# Reading a band through its plane waves

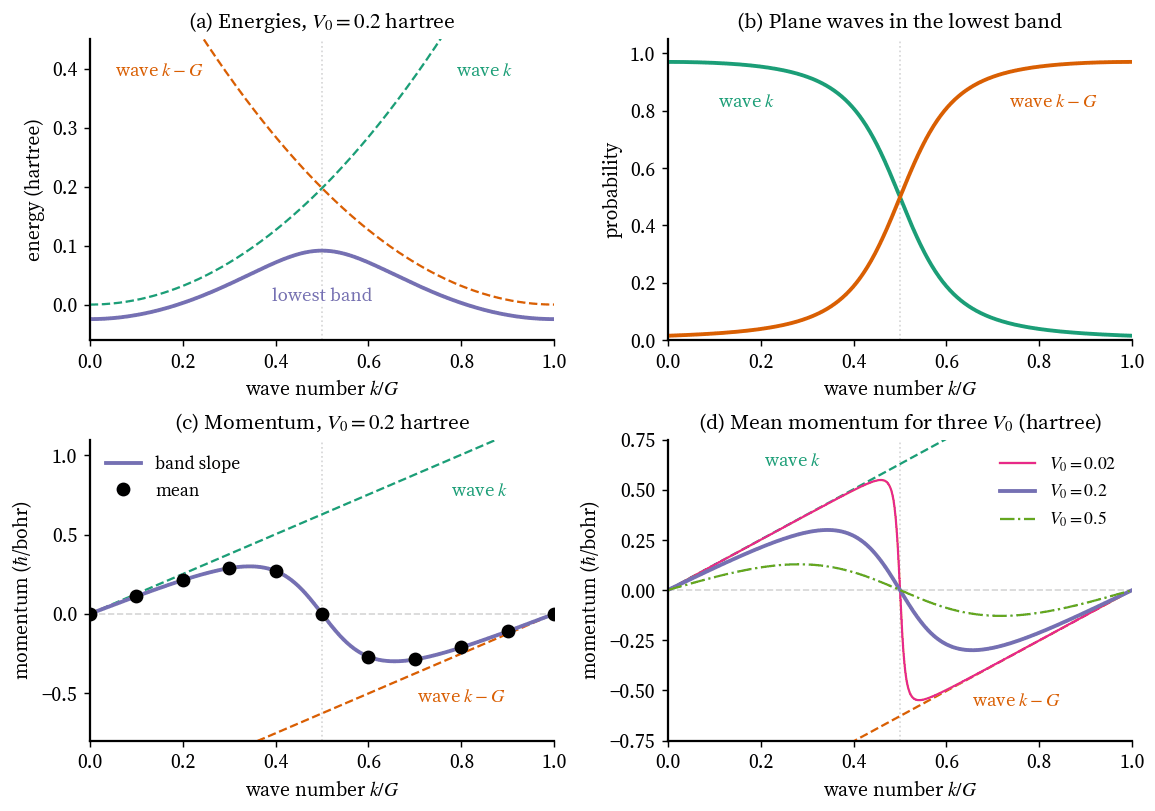

The model is one electron in the one-dimensional potential $V_0\cos(Gx)$, with $G=2\pi/a$ and $a=5$ bohr, solved numerically in plane waves. It represents no particular material. Read the panels in order, in atomic units ($\hbar=m=1$).

**Panel (a): which waves compete.** The dashed parabolas are the kinetic energies of the plane waves $k$ and $k-G$. The potential couples them with strength $V_0/2$. Where they cross, the lower state should therefore lie about $V_0/2$ below the crossing. Measure that drop along the dotted line. Then look at the slope of the purple band: it rises, steepens, and flattens to zero at the dotted line.

**Panel (b): how much of each.** The band state is a superposition, and this panel gives the probability of finding each wave in a momentum measurement. At the left edge the two curves add up to slightly less than 1. The missing part is mostly the wave $k+G$, which by symmetry is as probable as $k-G$ at $k=0$.

**Panel (c): weights become momentum.** Take $k/G=0.4$. Panel (b) gives weights of about 0.81 and 0.19; the dashed lines in (c) give momenta of about 0.50 and $-0.75$. The mean is

$$0.81\times0.50-0.19\times0.75\approx0.26.$$

Compare this with the black dot at 0.4. The dots are such averages with the smaller waves included, while the purple curve is the slope of the band in (a). They coincide because the potential depends on position alone, so that mean momentum is mass times group velocity.

The maximum of the purple curve can also be located from (b). With two waves,

$$\langle p\rangle\approx k-Gw,$$

where $w$ is the weight of $k-G$. Increasing $k$ raises both momenta, but it also moves weight to the backward wave. The two effects balance when $w$ grows by one unit per unit of $k/G$. Find where the orange curve in (b) has slope 1, then look directly below, in (d), for the purple maximum.

**Panel (d): what the potential's strength changes.** A weaker potential confines the exchange of weight to a narrower region around the dotted line, with a width proportional to $V_0$. Now measure the distance from that line to the magenta maximum, and to the purple one. $V_0$ differs by a factor of ten, the distances only by about four.

The slope condition explains this. In the weak potential, $w$ climbs much more steeply at the centre, so a slope of 1 is already reached far out in the tail of the exchange. The maximum thus marks where weight transfer begins to outpace the growth of $k$; it does not mark the width of the mixing region.